Surface coverage of a segregating additive in a film of finite thickness

1. Premises and notation

I treat a molecular-glass resist film of thickness h as a lattice of equal-volume sites. Every site holds either one additive molecule or one matrix molecule, so site fractions and volume fractions coincide. The additive gathers at the free surface, in a layer of thickness a < h. The rest of the film, thickness h − a, is the interior, and it includes the sites next to the substrate.

My premises are:

(i) The additive is conserved. Its volume fraction averaged over the whole film is φ₀, with 0 < φ₀ < 1.
(ii) Exchanging an interior additive molecule with a surface matrix molecule lowers the energy by E > 0, whatever the composition. With n_s additive molecules in the surface layer, the energy is U = U₀ − E n_s, where U₀ is constant.
(iii) Within each of the two regions all arrangements have the same energy.
(iv) The molecules are mobile enough for the film to reach equilibrium at temperature T, and the film area is large enough for me to keep the part of the free energy proportional to area.

I write s for the additive fraction in the surface layer (the coverage), b for the fraction in the interior, and

r = a/h, q = exp(E/kT).

Thus 0 < r < 1 and q > 1.

2. Conservation

Per unit area, the additive volume is hφ₀. The surface layer holds as of it and the interior holds (h − a)b:

hφ₀ = as + (h − a)b. (1)

Division by h gives φ₀ = rs + (1 − r)b, hence

b = (φ₀ − rs)/(1 − r), db/ds = −r/(1 − r). (2)

Both fractions must lie between 0 and 1. The condition b ≥ 0 requires s ≤ φ₀/r, and b ≤ 1 requires s ≥ (φ₀ − 1 + r)/r. The allowed coverages therefore run from

s_lo = max[0, (φ₀ − 1 + r)/r] to s_hi = min[1, φ₀/r]. (3)

The upper end is already the depletion bound. Since φ₀/r = hφ₀/a, it says that the layer can be neither more than full nor hold more additive than the film contains.

3. Free energy

Let the film have M sites: rM in the surface layer and (1 − r)M in the interior. The number of arrangements at given s is the product of two binomial coefficients, one for each region. For N sites with occupied fraction u, Stirling's formula gives, to leading order in N,

ln[N!/((Nu)! (N − Nu)!)] = −N[u ln u + (1 − u) ln(1 − u)].

The energy is U₀ − E rM s. I subtract kT times the logarithm of the number of arrangements, drop the constant U₀ and divide by MkT:

f(s) = −r(E/kT)s + r[s ln s + (1 − s) ln(1 − s)] + (1 − r)[b ln b + (1 − b) ln(1 − b)]. (4)

Here b is the function of s in (2), so conservation is built in and s is the one free variable.

4. Equilibrium condition

The derivative of u ln u + (1 − u) ln(1 − u) is ln[u/(1 − u)]. In the interior term the chain rule contributes (1 − r) db/ds = −r. Therefore

df/ds = r{ln[s/(1 − s)] − ln[b/(1 − b)] − E/kT}. (5)

A second differentiation gives

d²f/ds² = r{1/[s(1 − s)] + r/[(1 − r)b(1 − b)]} > 0. (6)

So f is strictly convex. At the lower end of (3) either s → 0 or b → 1, and df/ds → −∞. At the upper end either s → 1 or b → 0, and df/ds → +∞. The derivative consequently vanishes at one point strictly inside the interval, and that point is the minimum of f. Setting (5) to zero and exponentiating gives

s/(1 − s) = q b/(1 − b). (7)

This is the segregation law, with b the interior fraction after depletion, not the fraction φ₀ put into the film.

5. The quadratic

I multiply (7) by (1 − s)(1 − b), which is nonzero at the minimum:

s(1 − b) = q b(1 − s).

From (2), (1 − r)b = φ₀ − rs and (1 − r)(1 − b) = 1 − r − φ₀ + rs. Multiplying by 1 − r then gives

s(1 − r − φ₀ + rs) = q(1 − s)(φ₀ − rs).

The left side expands to (1 − r − φ₀)s + rs². The right side expands to qφ₀ − q(r + φ₀)s + qrs². Moving everything to the right and collecting powers of s, I get

Q(s) = r(q − 1)s² − Bs + qφ₀ = 0, B = 1 + (q − 1)(r + φ₀). (8)

6. Which root

The coefficient of s² is positive, so Q is an upward parabola. Three of its values settle the choice:

Q(0) = qφ₀ > 0,
Q(1) = −(1 − φ₀) < 0,
Q(φ₀/r) = −φ₀(1 − r)/r < 0.

An upward parabola is negative strictly between its two roots. Both 1 and φ₀/r therefore lie between the roots. The larger root exceeds s_hi and is not allowed; the smaller root is positive and lies below s_hi. The equilibrium coverage, which must be an allowed root, is the smaller one:

s = {B − √[B² − 4r(q − 1)qφ₀]}/[2r(q − 1)].

Multiplying numerator and denominator by B + √[B² − 4r(q − 1)qφ₀] removes the difference in the numerator:

s = 2qφ₀/{B + √[B² − 4r(q − 1)qφ₀]}. (9)

The position of this root also gives

s < min(1, hφ₀/a). (10)

The inequality is strict at finite E/kT, because the minimum of f lies inside the allowed interval.

7. Two limits

Thick film. At fixed a, letting h → ∞ means r → 0. Then B → 1 + (q − 1)φ₀, the square root tends to the same value, and (9) becomes

s∞ = qφ₀/[1 + (q − 1)φ₀]. (11)

This is (7) with b replaced by φ₀: the interior acts as an undepleted reservoir.

Strong segregation. Let m = min(1, φ₀/r). Both 1 − s and φ₀/r − s are at least m − s, which is positive. Using φ₀ − rs = (1 − r)b and then (7), I find

(m − s)² ≤ (1 − s)(φ₀/r − s) = s(1 − r)(1 − b)/(rq) < 1/(rq).

At fixed r and φ₀ the right side vanishes as q → ∞, so s → m. No smaller bound depending on r and φ₀ alone can therefore hold for every E > 0.

8. A second bound, and the thickness needed for a given coverage

Since q > 1, (7) gives s > b. By (1), φ₀ is a weighted mean of s and b with positive weights, so b < φ₀ < s. Solved for s, (7) reads s = qb/[1 + (q − 1)b], whose derivative with respect to b is q/[1 + (q − 1)b]² > 0. Replacing b by the larger φ₀ therefore raises the result, and s < s∞. Together with (10), and because s∞ < 1,

s < min(s∞, hφ₀/a). (12)

The two bounds are equal at the thickness

h* = a s∞/φ₀ = aq/[1 + (q − 1)φ₀]. (13)

Below h* the depletion bound hφ₀/a is the lower of the two; above h* the undepleted value s∞ is the lower.

I can also invert the problem without solving a quadratic. For a chosen s, (7) gives the interior fraction

β(s) = s/[s + q(1 − s)],

and (1) then gives

h = a[s − β(s)]/[φ₀ − β(s)], φ₀ < s < s∞. (14)

Subtracting a, I get h − a = a(s − φ₀)/[φ₀ − β(s)]. As s rises, the numerator grows. The denominator is positive and shrinks, because dβ/ds = q/[s + q(1 − s)]² > 0. Hence h rises strictly with s, and equally s rises strictly with h: at fixed a, φ₀ and E/kT, a thicker film has a higher surface coverage.

9. Numerical illustration

I take a model resist film with 0.5 vol% additive and an assumed segregation energy E = 5 kT. The film thickness is h = 50 nm, and the surface layer has an assumed thickness a = 1 nm. The results belong to this model film.

The segregation factor is q = exp(5) = 148.4, and r = a/h = 0.0200. Equation (8) gives B = 4.685, and the square root in (9) is 3.633. The coverage is

s = 2qφ₀/(B + √[B² − 4r(q − 1)qφ₀]) = 0.178.

The corresponding interior fraction, from β(s), is 0.146 vol%, down from the initial 0.5 vol%.

As a check on conservation, I express the additive as an equivalent thickness of pure additive. The film contains hφ₀ = 0.250 nm. Of this, as = 0.178 nm is in the surface layer and (h − a)b = 0.0716 nm remains in the interior. The surface layer thus holds 71.4 % of all the additive.

The depletion bound is hφ₀/a = 0.250, while the undepleted value is s∞ = 0.427. The calculated coverage lies below both, as (12) requires. The bounds cross at h* = 85.4 nm, so for this film the depletion bound is the lower of the two.

The figure compares the equilibrium coverage (9) with the lower of the two bounds in (12) as the film thickness h varies, with φ₀ = 0.5 vol%, E = 5 kT and a = 1 nm held fixed. The coverage stays below the bound throughout, and the gap is widest at h*, where the depletion bound gives way to the undepleted value s∞. In thicker films the coverage climbs only slowly towards s∞.

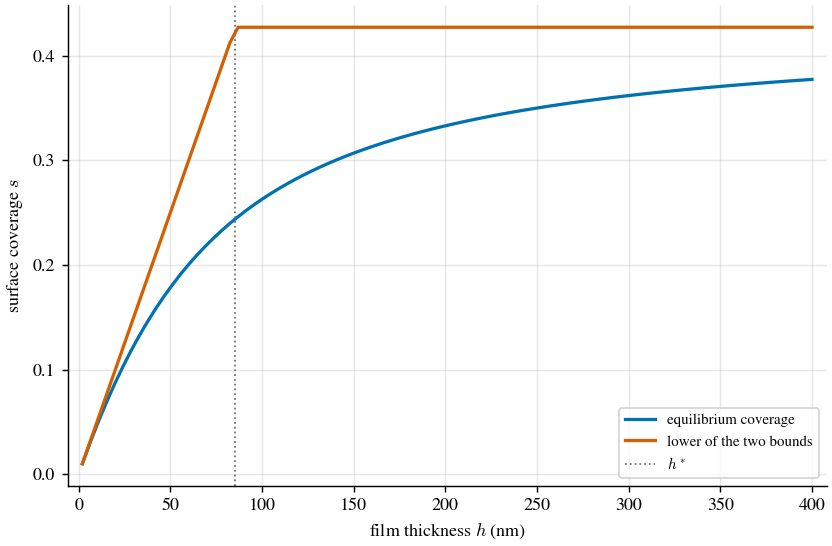

Finally, (14) gives the thickness at which the coverage reaches half of s∞: h = 66.7 nm. The film considered here is thinner than that, so depletion has removed more than half of the coverage that an undepleted interior would give.